Chemical potential of absorbed light and the étendue-expansion loss

STUDENT: Take a solar cell at open circuit with no defects. One photon comes in, one photon goes out. Why should the free energy per electron–hole pair fall below the band gap?

LECTURER: Because equal photon numbers do not mean equal photon states. The light can come in through a narrow cone and leave through a hemisphere. We will find the chemical potential μ that makes the numbers balance. These are the premises.

(1) Electrons in the conduction band and in the valence band follow Fermi distributions at the cell temperature T₀, with quasi-Fermi levels F_c and F_v. Both levels are uniform in the cell, and μ = F_c − F_v.
(2) Each absorbed photon makes one pair.
(3) The front surface does not reflect and the rear is a perfect mirror. Each outgoing ray, traced back through the cell, is an incoming ray.
(4) The incoming light is incoherent, and no current is drawn.

I write k for Boltzmann's constant, q for the elementary charge, and n for the mean number of photons in a mode.

STUDENT: You have given the pairs a chemical potential. What gives one to the light?

LECTURER: The transition rates do. Take a lower level E₁ with occupation f_v, an upper level E₂ with occupation f_c, and a mode with photon energy E = E₂ − E₁. Emission goes as f_c(1 − f_v)(n + 1), where the 1 stands for spontaneous emission. Absorption goes as f_v(1 − f_c)n, with the same coefficient W. So

dn/dt = W[f_c(1 − f_v)(n + 1) − f_v(1 − f_c)n].

Collect the terms in n. Their factor is f_c(1 − f_v) − f_v(1 − f_c) = −(f_v − f_c), hence

dn/dt = W(f_v − f_c)(n_b − n), with n_b = f_c(1 − f_v)/(f_v − f_c).

Now use (1 − f_c)/f_c = exp[(E₂ − F_c)/kT₀] and f_v/(1 − f_v) = exp[−(E₁ − F_v)/kT₀]. Their product is exp[(E − μ)/kT₀]. Since 1/n_b equals that product minus 1,

n_b = 1/(exp[(E − μ)/kT₀] − 1).   (A)

STUDENT: That is one pair of levels. A crystal has many pairs with the same E.

LECTURER: Each of them has its own W and its own f_v − f_c, but (A) contains E, μ and T₀ and nothing else. Adding the rates therefore leaves n_b as it is. For E > μ the difference f_v − f_c is positive, so the light relaxes towards n_b. Along a path s inside the cell this reads

dn/ds = α(n_b − n), α > 0.

A ray that enters with n_in and travels a length L leaves with

n_out = (1 − a)n_in + a n_b, a = 1 − exp(−αL).

The cell takes a·n_in from the ray and adds a·n_b to it. The same absorptance a stands in both places.

STUDENT: Then let me try the simplest case. The light has one photon energy E and fills every ray that can leave the cell.

LECTURER: Good. Describe that light by its brightness temperature T_B, the temperature of a black body with the same occupation at E:

n_in = 1/(exp[E/kT_B] − 1).

Suppose also that emission is the one way in which pairs are lost. A steady state then needs a·n_in = a·n_b, and a drops out. Equal occupations mean equal exponents:

(E − μ)/kT₀ = E/kT_B, so μ = E(1 − T₀/T_B).   (B)

STUDENT: I object to using this for sunlight. If the source is a black body at T_s and fills all the rays, then T_B = T_s at every E. Equation (B) gives a different μ for each photon energy, but the cell has one μ.

LECTURER: The objection is right. Equation (B) is a balance at one energy. With a broad spectrum, the pairs made at all energies share the same two quasi-Fermi levels, so we must balance the total numbers. For that we need to count modes.

Photon states per volume, with two polarisations, number 2p² dp dΩ/h³, where p = E/c. They cross an area dA at an angle θ to its normal with velocity component c cos θ. The photon rate is therefore

[2/(h³c²)] E² n dE dG, with dG = cos θ dA dΩ.

The quantity G is the étendue, counted here outside the cell.

STUDENT: Outside? The emission happens inside the crystal, where the refractive index is larger.

LECTURER: At a lossless surface without reflection, the photons of one mode pass into one mode, so n is unchanged. Rays trapped by total internal reflection stay inside and relax to n_b, after which they exchange no net photons with the pairs. The rays that do leave can be counted in air.

For a cone of half-angle θ_s around the normal of a flat cell with area A,

G_in = A ∫₀^θ_s 2π cos θ sin θ dθ = πA sin²θ_s.

For the front hemisphere, θ_s is replaced by π/2, and G_out = πA. The rear mirror closes the other side. Hence

G_out/G_in = 1/sin²θ_s.   (C)

STUDENT: Before the whole spectrum, can we keep one photon energy and change the cone alone? I want to see whether the loss comes from the angles or from the spectrum.

LECTURER: Yes. Let the source be a black body at T_s that fills G_in, while the cell emits into G_out. With n_s for the source occupation, the balance is G_in n_s = G_out n_b, or

exp[(E − μ)/kT₀] − 1 = (G_out/G_in)(exp[E/kT_s] − 1).

For E ≫ kT_s and G_out ≥ G_in, both exponentials are large and the ones can be dropped. Taking logarithms gives

μ = E(1 − T₀/T_s) − kT₀ ln(G_out/G_in).   (D)

So the second term comes from the angles.

STUDENT: But spreading light over more directions takes no energy from it. How can it cost free energy?

LECTURER: It costs entropy. A mode of incoherent light with mean occupation n has entropy k[(1 + n)ln(1 + n) − n ln n]. Divide by n to get the entropy per photon:

k[(1 + n)ln(1 + n)/n − ln n].

For n ≪ 1 the first term tends to 1, so this becomes k(1 − ln n). Spreading the same photons from G_in to G_out lowers n by the factor G_in/G_out and raises the entropy per photon by k ln(G_out/G_in). Multiplied by T₀, that is the loss in (D).

STUDENT: Now the full spectrum. And please allow for pairs that recombine without sending out a photon.

LECTURER: We add three premises.

(5) The cell is a step absorber: a = 1 for E ≥ E_g and a = 0 below.
(6) The source is a black body at T_s > T₀ that fills G_in, and the other directions are dark.
(7) Of all pairs lost at open circuit, counted net of reabsorption, a fraction η_ext gives photons that leave through G_out.

The rate of pair loss is the emitted photon rate divided by η_ext. At open circuit it equals the rate of absorption. The common factor 2/(h³c²) cancels:

η_ext G_in ∫ E² dE/(exp[E/kT_s] − 1) = G_out ∫ E² dE/(exp[(E − μ)/kT₀] − 1),   (E)

with both integrals running from E_g to infinity.

STUDENT: The other directions are not dark. The room is at T₀ and it radiates.

LECTURER: Let us bound what that leaves out. At a given E, room light has the occupation (A) with μ = 0. For μ > 0, its ratio to the cell's own n_b is

(exp[(E − μ)/kT₀] − 1)/(exp[E/kT₀] − 1) < exp(−μ/kT₀).

To check it, multiply by the positive denominator on the left. The claim becomes −1 < −exp(−μ/kT₀), which holds for μ > 0. The room fills at most G_out, so its photons are fewer than the emitted ones by at least this factor. We will put in a number at the end.

STUDENT: Fine. Equation (E) still has μ locked inside an integral.

LECTURER: We free it in the limit E_g ≫ kT_s, with T_s/T₀, G_out/G_in and η_ext held fixed. On the left, replacing the Bose form by exp(−E/kT_s) changes the integrand by a factor between 1 and 1/(1 − exp[−E_g/kT_s]), which tends to 1.

STUDENT: And on the right? There the exponent holds E − μ, and μ is what we are looking for. You cannot assume that E_g − μ is large.

LECTURER: We can derive it. First do the integral. Two integrations by parts give

∫ E² exp(−E/kT) dE = kT E_g² exp(−E_g/kT) P(kT/E_g), with P(t) = 1 + 2t + 2t²,   (F)

again from E_g to infinity. The Bose form exceeds the Boltzmann form, so the Boltzmann emission at the true μ is at most the true emission. With (E) and (F) this means

exp[−(E_g − μ)/kT₀] ≤ η_ext (G_in/G_out)(T_s/T₀) [P(kT_s/E_g)/P(kT₀/E_g)] exp(−E_g/kT_s)/(1 − exp[−E_g/kT_s]).

In our limit the right-hand side tends to zero. So E_g − μ is large against kT₀, and the Boltzmann form is justified for the emission as well.

STUDENT: Then (F) goes in on both sides.

LECTURER: Yes. On the emission side the factor exp(μ/kT₀) comes out of the integral:

η_ext G_in kT_s exp(−E_g/kT_s) P(kT_s/E_g) = G_out kT₀ exp[−(E_g − μ)/kT₀] P(kT₀/E_g).

The factor E_g² has cancelled. Take the logarithm, multiply by kT₀ and solve for μ:

μ = E_g(1 − T₀/T_s) + kT₀ ln(T_s/T₀) − kT₀ ln(G_out/G_in) + kT₀ ln η_ext + kT₀ ln[P(kT_s/E_g)/P(kT₀/E_g)].   (G)

As kT_s/E_g tends to zero, so does kT₀/E_g. Both P tend to 1 and the last term vanishes:

μ = E_g(1 − T₀/T_s) + kT₀ ln(T_s/T₀) − kT₀ ln(G_out/G_in) + kT₀ ln η_ext.   (H)

STUDENT: The second term has the wrong sign for my taste. The hot photons above the gap lose their excess energy as heat, and yet μ goes up?

LECTURER: Compare (H) with (D) at E = E_g. In the integrals, the source delivers photons over an energy width kT_s above the gap, and the cell emits them over the smaller width kT₀. To send out the same number through a narrower band, the cell needs a larger occupation at each energy, and by (A) that means a larger μ. The excess energy does become heat, but (E) balances photon numbers, not energies.

STUDENT: And ln η_ext is negative, so recombination without emission lowers μ. Can I make up for it with a lens?

LECTURER: A lens that enlarges G_in towards G_out reduces the third term, which vanishes when the two are equal. The fourth term is separate. If η_ext itself depends on μ, then (H) is an equation to be solved with the value of η_ext at open circuit.

STUDENT: Let us have numbers, then. GaAs at open circuit under one sun.

LECTURER: The cell is at 300 K. GaAs enters through its gap, E_g = 1.42 eV at 300 K, a compiled value listed by Wing (2021). The rest is a model. The sun is a black-body disc with an assumed temperature of 5800 K and an assumed half-angle of 0.00465 rad, seen along the cell normal without concentration. The external radiative efficiency is assumed to be 0.2.

Equation (C) gives G_out/G_in = 4.62 × 10⁴, and kT₀ = 25.9 meV. The terms of (H) are:

E_g(1 − T₀/T_s) = 1.347 eV
kT₀ ln(T_s/T₀) = 0.077 eV
−kT₀ ln(G_out/G_in) = -0.278 eV
kT₀ ln η_ext = -0.042 eV
Sum: μ = 1.104 eV

To two figures, the étendue expansion costs 0.28 eV.

STUDENT: Hold on. You derived (H) for E_g ≫ kT_s. What is that ratio here?

LECTURER: E_g/kT_s = 2.84.

STUDENT: That is hardly "much greater than one".

LECTURER: So we return to (E) and keep the Bose form for the sun. Define

I_s = ∫ x² dx/(exp[x] − 1), from E_g/kT_s to infinity.

The left integral in (E) is (kT_s)³ I_s. On the right we keep the Boltzmann form (F) with its factor P. Solving for μ gives

μ = E_g + kT₀ ln{η_ext (G_in/G_out)(T_s/T₀)³ (kT₀/E_g)² I_s/P(kT₀/E_g)}.   (I)

Here I_s = 0.940, and μ = 1.121 eV. This is higher than the result of (H) by 16.9 meV. The last term of (G) supplies 16.3 meV of that, and the Bose form of the sunlight supplies 0.560 meV.

E_g − μ, the distance of the chemical potential below the gap, is plotted against E_g from (H) and from (I), with T₀ = 300 K, T_s = 5800 K, θ_s = 0.00465 rad and η_ext = 0.2 held fixed. The limit (H) puts μ too far below the gap throughout the range shown, but the two curves draw together as E_g grows. The vertical line marks the gap of GaAs, where they are still visibly apart.

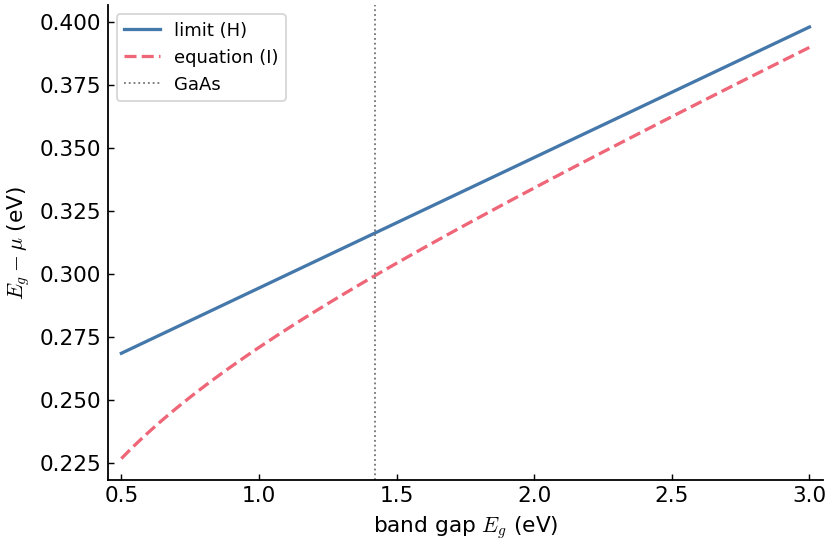

STUDENT: You still used the Boltzmann form for the emission.

LECTURER: Check it at the band edge, where E − μ is smallest. There exp[−(E_g − μ)/kT₀] = 9.4 × 10⁻⁶. Putting the μ of (I) into (E), with the Bose form on both sides, balances the two sides to better than one part in ten thousand.

STUDENT: And the room light?

LECTURER: The bound was exp(−μ/kT₀), which is 1.5 × 10⁻¹⁹. The room photons are fewer than the emitted photons by at least that factor.

STUDENT: So what would a voltmeter read on this model cell?

LECTURER: One more premise is needed: the electron contact sits at F_c and the hole contact at F_v. Then qV = μ, and the open-circuit voltage is 1.121 V. Of the gap between E_g/q and this voltage, the étendue expansion accounts for 0.278 V.